# Cahn–Hilliard critical nucleus: binodal and spinodal limits

The critical nucleus of a metastable fluid is the density profile at a saddle point of the grand potential. Its excess grand potential $W$ is the nucleation barrier. We take the parent phase to be a superheated liquid, so the nucleus is a bubble.

## 1. Premises and conventions

**Functional.** A one-component fluid fills three-dimensional space at fixed temperature $T$ and chemical potential $\mu$. Its grand potential depends on the number density $\rho(\mathbf r)$ through

$$\Omega[\rho]=\int\Big[f(\rho)-\mu\rho+\frac m2|\nabla\rho|^2\Big]d^3r. \tag{1}$$

Here $f$ is the Helmholtz free energy per volume of the uniform fluid and $m>0$ is a constant. A prime denotes the derivative of a function with respect to its own argument.

**Free energy.** The function $f$ is smooth, with $f''<0$ on a single density interval and $f''>0$ on either side, and $f'\to-\infty$ as $\rho\to0$. The upper end of that interval is the liquid spinodal $\rho_{sp}$. We write $\mu_{sp}=f'(\rho_{sp})$ and assume $B\equiv f'''(\rho_{sp})>0$.

**Uniform phases.** A uniform phase obeys $f'(\rho)=\mu$ and has pressure $p=\mu\rho-f$, so $dp=\rho\,d\mu$. At the binodal, $\mu=\mu_{co}$, a liquid of density $\rho_l$ and a gas of density $\rho_g$ have equal pressures.

**Metastable state.** We take $\mu_{sp}<\mu<\mu_{co}$. The liquid then has density $\rho_0$ and pressure $p_0$. The vapour *at the same chemical potential* has density $\rho_v$ and pressure $p_v$. Their pressure difference $\Delta p=p_v-p_0$ vanishes at $\mu_{co}$ and obeys

$$\frac{d\,\Delta p}{d\mu}=\rho_v-\rho_0<0, \tag{2}$$

so $\Delta p>0$ throughout this range.

**Excess quantities.** Define

$$\Delta\omega(\rho)=f(\rho)-f(\rho_0)-\mu(\rho-\rho_0).$$

This function has a local minimum $0$ at $\rho_0$ and its global minimum $-\Delta p$ at $\rho_v$. For a profile that tends to $\rho_0$ at infinity, the excess grand potential is $K+U$, and the excess number of molecules is $\Delta N$, where

$$K=\frac m2\int|\nabla\rho|^2d^3r,\qquad U=\int\Delta\omega\,d^3r,\qquad \Delta N=\int(\rho-\rho_0)\,d^3r.$$

**Nucleus.** The critical nucleus is the non-uniform stationary profile with the lowest $K+U$, and $W$ is that value. We assume that it depends differentiably on $\mu$. Since $\Delta\omega$ has a local minimum of positive curvature at $\rho_0$ and takes negative values elsewhere, the Coleman–Glaser–Martin theorem applies: the nucleus is spherically symmetric and monotonic, and it minimises $K$ among profiles with the same $U$.

## 2. The saddle point

Varying (1) and integrating by parts gives $m\nabla^2\rho=f'(\rho)-\mu$. In spherical symmetry this reads

$$m\Big(\rho''+\frac2r\rho'\Big)=\Delta\omega'(\rho),\qquad \rho'(0)=0,\qquad \rho(\infty)=\rho_0. \tag{3}$$

Linearising about $\rho_0$ gives the tail

$$\rho_0-\rho\propto\frac{e^{-r/\xi}}{r},\qquad \xi=\sqrt{\frac{m}{f''(\rho_0)}}.$$

The integrals $K$, $U$ and $\Delta N$ therefore converge, and surface terms at infinity vanish.

### The barrier as a gradient integral

Dilate the nucleus to $\rho(r/\lambda)$. The volume element gains a factor $\lambda^3$ and the squared gradient a factor $\lambda^{-2}$, so the excess grand potential becomes

$$W_\lambda=\lambda K+\lambda^3U.$$

The nucleus is stationary under every variation, including this one. Setting $dW_\lambda/d\lambda=0$ at $\lambda=1$ gives $K+3U=0$. Hence $W=K+U=\frac{2}{3}K$, or

$$\boxed{W=\frac m3\int|\nabla\rho|^2\,d^3r.} \tag{4}$$

The barrier is thus positive. Along the dilation, $d^2W_\lambda/d\lambda^2=6U<0$ at $\lambda=1$, since $U=-K/3$. For a localised ripple $\eta$ of sufficiently short wavelength, the second variation $\int(f''\eta^2+m|\nabla\eta|^2)\,d^3r$ is positive, because the gradient term dominates. The nucleus has directions of both signs of curvature and is a saddle point.

### An upper bound

Take any trial profile with $U<0$. The ratio $K^3/(-U)$ is unchanged by dilation, so we may dilate the profile until its $U$ equals that of the nucleus. By the minimum property in Section 1, its $K$ is then at least that of the nucleus. Therefore

$$W\le W_{tr}\equiv\frac{2}{3}\frac{K^{3/2}}{\sqrt{-3U}}, \tag{5}$$

with $K$ and $U$ evaluated on the trial profile. For the nucleus itself $-3U=K$, and the right side reduces to $\frac{2}{3}K=W$.

## 3. The nucleation theorem

The barrier depends on $\mu$ through the profile, through $\rho_0$, and explicitly. Differentiating $K+U$ at fixed $T$ and integrating the gradient term by parts gives

$$\frac{dW}{d\mu}=\int\Big\{\big[f'(\rho)-\mu-m\nabla^2\rho\big]\frac{\partial\rho}{\partial\mu}-\big[f'(\rho_0)-\mu\big]\frac{d\rho_0}{d\mu}-(\rho-\rho_0)\Big\}d^3r.$$

The first square bracket vanishes by (3), and the second by the definition of $\rho_0$. What remains is

$$\boxed{\frac{dW}{d\mu}=-\Delta N.} \tag{6}$$

A bubble has $\Delta N<0$. Its barrier therefore falls monotonically as $\mu$, and with it $p_0$, is lowered from the binodal towards the spinodal.

## 4. The binodal limit

Multiply (3) by $\rho'$ and integrate from $r$ to infinity:

$$\frac m2\rho'^2-\Delta\omega(\rho)=m\int_r^\infty\frac{2\rho'(\tilde r)^2}{\tilde r}\,d\tilde r. \tag{7}$$

At the centre $\rho'=0$, so

$$-\Delta\omega\big(\rho(0)\big)=m\int_0^\infty\frac{2\rho'^2}{r}\,dr. \tag{8}$$

The right side of (8) is positive, and the left side cannot exceed $\Delta p$. We now let $\Delta p\to0$ and draw three consequences.

**The wall becomes the planar interface.** The central density lies where $\Delta\omega<0$, a range that shrinks to $\rho_g$, so the profile spans the whole gap from $\rho_g$ to $\rho_l$. The right side of (7) lies between $0$ and $\Delta p$ at every $r$. In the limit, (7) becomes $\tfrac m2\rho'^2=\Delta\omega_{co}(\rho)$, where $\Delta\omega_{co}$ is $\Delta\omega$ at $\mu_{co}$. This is the first integral of the equation for a planar interface, whose thickness is finite. With $z$ normal to that interface, its excess grand potential per area is the surface tension

$$\gamma=\int\Big[\Delta\omega_{co}+\frac m2\rho'^2\Big]dz=m\int\rho'^2dz=\int_{\rho_g}^{\rho_l}\sqrt{2\Delta\omega_{co}\,m}\;d\rho. \tag{9}$$

**The radius diverges.** The right side of (8) must tend to zero while $m\int\rho'^2dr$ tends to $\gamma$. The wall therefore moves out to a radius $R$ much larger than its thickness. We may then replace $1/r$ by $1/R$ in (8), whose right side becomes $2\gamma/R$. Since this cannot exceed $\Delta p$, the radius grows at least as fast as $1/\Delta p$.

**The interior becomes bulk vapour.** Linearising (3) about $\rho_v$ gives $\rho-\rho_v\propto\sinh(r/\xi_v)/r$, with $\xi_v^2=m/f''(\rho_v)$. The deviation at the centre is exponentially small in $R/\xi_v$ and so vanishes faster than any power of $\Delta p$. The left side of (8) is then $\Delta p$ to leading order, and (8) becomes the Laplace relation $R=2\gamma/\Delta p$.

Finally, replacing $r^2$ by $R^2$ across the wall in (4) gives $W\simeq\frac{4\pi m}{3}R^2\int\rho'^2dr=\frac{4\pi}{3}\gamma R^2$. Here and below, $\simeq$ means that the ratio of the two sides tends to one. Thus

$$\boxed{W\simeq W_{bin}=\frac{16\pi\gamma^3}{3\,\Delta p^2}\qquad(\mu\to\mu_{co}).} \tag{10}$$

Differentiating (10) with the help of (2) gives $dW_{bin}/d\mu=\frac{4\pi}{3}R^3(\rho_0-\rho_v)$. This is the number of molecules missing from a sphere of vapour of radius $R$, as (6) requires.

## 5. The spinodal limit

### Scaling

Let $\delta=\rho_0-\rho_{sp}>0$. Since $f''(\rho_{sp})=0$, Taylor expansion about the spinodal gives

$$f''(\rho_0)=B\delta+O(\delta^2),\qquad f'''(\rho_0)=B+O(\delta),\qquad \mu-\mu_{sp}=\tfrac12B\delta^2+O(\delta^3). \tag{11}$$

With $\phi=\rho-\rho_0$, the local term is

$$\Delta\omega=\tfrac12f''(\rho_0)\phi^2+\tfrac16f'''(\rho_0)\phi^3+O(\phi^4).$$

The quadratic and cubic terms balance when $\phi$ is of order $-\delta$. The gradient term matches them on the length $\sqrt{m/(B\delta)}$, which is the limiting form of $\xi$. We therefore set

$$\rho=\rho_0-2\delta\,u(x),\qquad x=\frac r{\xi_s},\qquad \xi_s=\sqrt{\frac{m}{B\delta}}.$$

For bounded $u$, the two parts of the integrand become

$$\Delta\omega=4B\delta^3\Big(\frac{u^2}2-\frac{u^3}3\Big)+O(\delta^4),\qquad \frac m2|\nabla\rho|^2=4B\delta^3\,\frac{|\nabla_xu|^2}{2}.$$

The remainder is of relative order $\delta$ and drops out in the limit. This leaves

$$W\simeq4B\delta^3\xi_s^3\,I,\qquad I=\int\Big[\frac{|\nabla_xu|^2}2+\frac{u^2}2-\frac{u^3}3\Big]d^3x,$$

where $u$ is the positive, decaying, spherical solution of

$$\nabla_x^2u=u-u^2. \tag{12}$$

Equation (12) contains no parameter, so $I$ is a pure number. Inserting $\xi_s$, and then $\delta\simeq[2(\mu-\mu_{sp})/B]^{1/2}$ from (11), gives

$$\boxed{W\simeq W_{sp}=4I\,\frac{m^{3/2}}{B^{1/2}}\,|\rho_0-\rho_{sp}|^{3/2}\simeq\frac{4I\,m^{3/2}}{B^{5/4}}\,\big[2(\mu-\mu_{sp})\big]^{3/4}.} \tag{13}$$

Define the radius $R_{1/2}$ as the distance at which the density deficit has half its central value. It equals $x_{1/2}\,\xi_s$, where the number $x_{1/2}$ is fixed by $u(x_{1/2})=u(0)/2$. Hence

$$\boxed{R_{1/2}\simeq x_{1/2}\sqrt{\frac mB}\;|\rho_0-\rho_{sp}|^{-1/2}.} \tag{14}$$

The radius diverges in both limits. At the binodal the central deficit tends to $\rho_l-\rho_g$, whereas at the spinodal it equals $2\delta\,u(0)$ and tends to zero.

### The excess number

Write $G=\int|\nabla_xu|^2d^3x$ and $M_k=\int u^k\,d^3x$. Three relations hold:

- Integrating (12) over space gives $M_1=M_2$.
- Multiplying (12) by $u$ and integrating gives $G+M_2=M_3$.
- The dilation condition $K+3U=0$ gives $G/2+3M_2/2-M_3=0$.

Their solution is $M_1=M_2=G$ and $M_3=2G$, so $I=G/3$ and $M_1=3I$. The excess number is then

$$\Delta N\simeq-2\delta\,\xi_s^3M_1=-6I\Big(\frac mB\Big)^{3/2}\delta^{-1/2}.$$

Differentiating (13) with $d\mu\simeq B\delta\,d\delta$ gives the same expression with the opposite sign, in agreement with (6). The number of missing molecules diverges while the barrier vanishes.

### A bound on the constant

Apply (5) to the scaled functional with the trial profile $u=A\,v(x)$, and let $G$ and $M_k$ now denote the integrals of $v$. Then $K=A^2G/2$ and $U=A^2M_2/2-A^3M_3/3$, so

$$I\le\frac23\Big(\frac G2\Big)^{3/2}\frac{A^2}{\sqrt{AM_3-3M_2/2}}.$$

The right side is smallest at $A=2M_2/M_3$, where it equals

$$I_{tr}=\frac43\,\frac{(GM_2)^{3/2}}{M_3^2}.$$

For $v=\operatorname{sech}^2x$ the integrals are

$$G=\frac{8\pi^3}{45},\qquad M_2=\frac{2\pi(\pi^2-6)}{9},\qquad M_3=\frac{4\pi(2\pi^2-15)}{45}.$$

They give $I\le I_{tr}$ with $I_{tr}$ = 43.7.

## 6. Illustration: a model of superheated liquid propane

We represent propane by a van der Waals fluid with assumed critical constants $T_c$ = 370 K and $p_c$ = 4 MPa. The gradient coefficient is $m=p_c\ell^2/\rho_c^2$, with an assumed length $\ell$ = 2.5 nm. All results below belong to this model.

With $n=\rho/\rho_c$, $t=T/T_c$ and $\rho_c=8p_c/(3k_BT_c)$, the free energy and pressure are

$$\frac f{p_c}=\frac{8t}{3}\,n\ln\frac{n}{3-n}-3n^2,\qquad \frac p{p_c}=\frac{8tn}{3-n}-3n^2.$$

A term linear in $n$ has been dropped from $f$, which shifts the zero of $\mu$. Setting $f''=0$ gives the spinodal condition $n(3-n)^2=4t$, and one more derivative gives

$$B=\frac{p_c}{\rho_c^3}\,\frac{18(n_{sp}-1)}{n_{sp}(3-n_{sp})}.$$

We take $t$ = 0.9, so $T$ = 333 K. Equal pressures and chemical potentials give $n_l$ = 1.657 and $n_g$ = 0.426 at a saturation pressure of 2.59 MPa. Equation (9) gives $\gamma$ = 2.87 mN/m. The liquid spinodal lies at $n_{sp}$ = 1.392 and a pressure of 1.68 MPa.

Label the metastable states by $s=(\rho_0-\rho_{sp})/(\rho_l-\rho_{sp})$, which runs from 0 at the spinodal to 1 at the binodal. To compare the two limits with the full functional, we evaluate the bound (5) by quadrature, using the complete $f$ and the trial profile

$$\rho(r)=\rho_0-a\rho_c\,\frac{1+\cosh b}{\cosh b+\cosh(r/\ell)}.$$

This has the $\operatorname{sech}^2$ shape at $b=0$ and is a flat-bottomed bubble at large $b$. The table lists assumed trial values of $a$ and $b$, up to $a$ = 1.23 and $b$ = 34 in the last row. Each pair gives $U<0$ and hence a valid bound. The column $W_{sp}$ uses the density form of (13) with $I_{tr}$ in place of $I$.

| $s$ | $p_0$ (MPa) | $\xi$ (nm) | $a$ (assumed) | $b$ (assumed) | $W_{tr}/k_BT$ | $W_{bin}/k_BT$ | $W_{sp}/k_BT$ |
|---|---|---|---|---|---|---|---|
| 0.01 | 1.68 | 27.3 | 0.022 | 0 | 0.185 | 185 | 0.184 |
| 0.2 | 1.71 | 5.88 | 0.44 | 1 | 20.5 | 196 | 16.4 |
| 0.5 | 1.87 | 3.51 | 1.0 | 3 | 133 | 294 | 64.9 |
| 0.8 | 2.22 | 2.62 | 1.21 | 9 | 964 | 1130 | 131 |
| 0.95 | 2.48 | 2.34 | 1.23 | 34 | 1.41 × 10⁴ | 1.44 × 10⁴ | 170 |

In the first row, next to the spinodal, the bound differs from $W_{sp}$ by 1.1%. In the last row, next to the binodal, it differs from $W_{bin}$ by 1.6%, and the Laplace radius is 74.1 nm.

At $s$ = 0.5, $W_{bin}$ exceeds the bound by a factor of 2.21, so (10) overestimates the model's barrier there by at least that factor. At the spinodal itself $\Delta p$ = 0.684 MPa is finite, and (10) would give 185 $k_BT$, whereas by (13) the barrier of the model goes to zero.

Where does each limiting form follow the bound from the full functional? The figure shows $W_{bin}$ and $W_{sp}$ (with $I_{tr}$ in place of $I$) against $s$ at $t$ = 0.9, on a logarithmic scale, with the five tabulated values of $W_{tr}$ as points. The points pass from the spinodal curve at small $s$ to the binodal curve at large $s$, and at $s$ = 0.5 the bound lies between the two, about a factor of two from each.

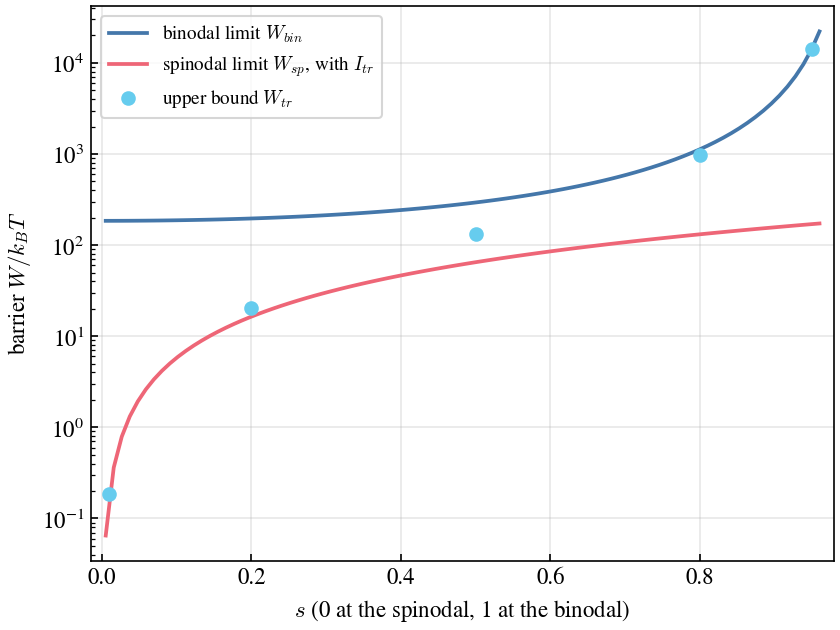

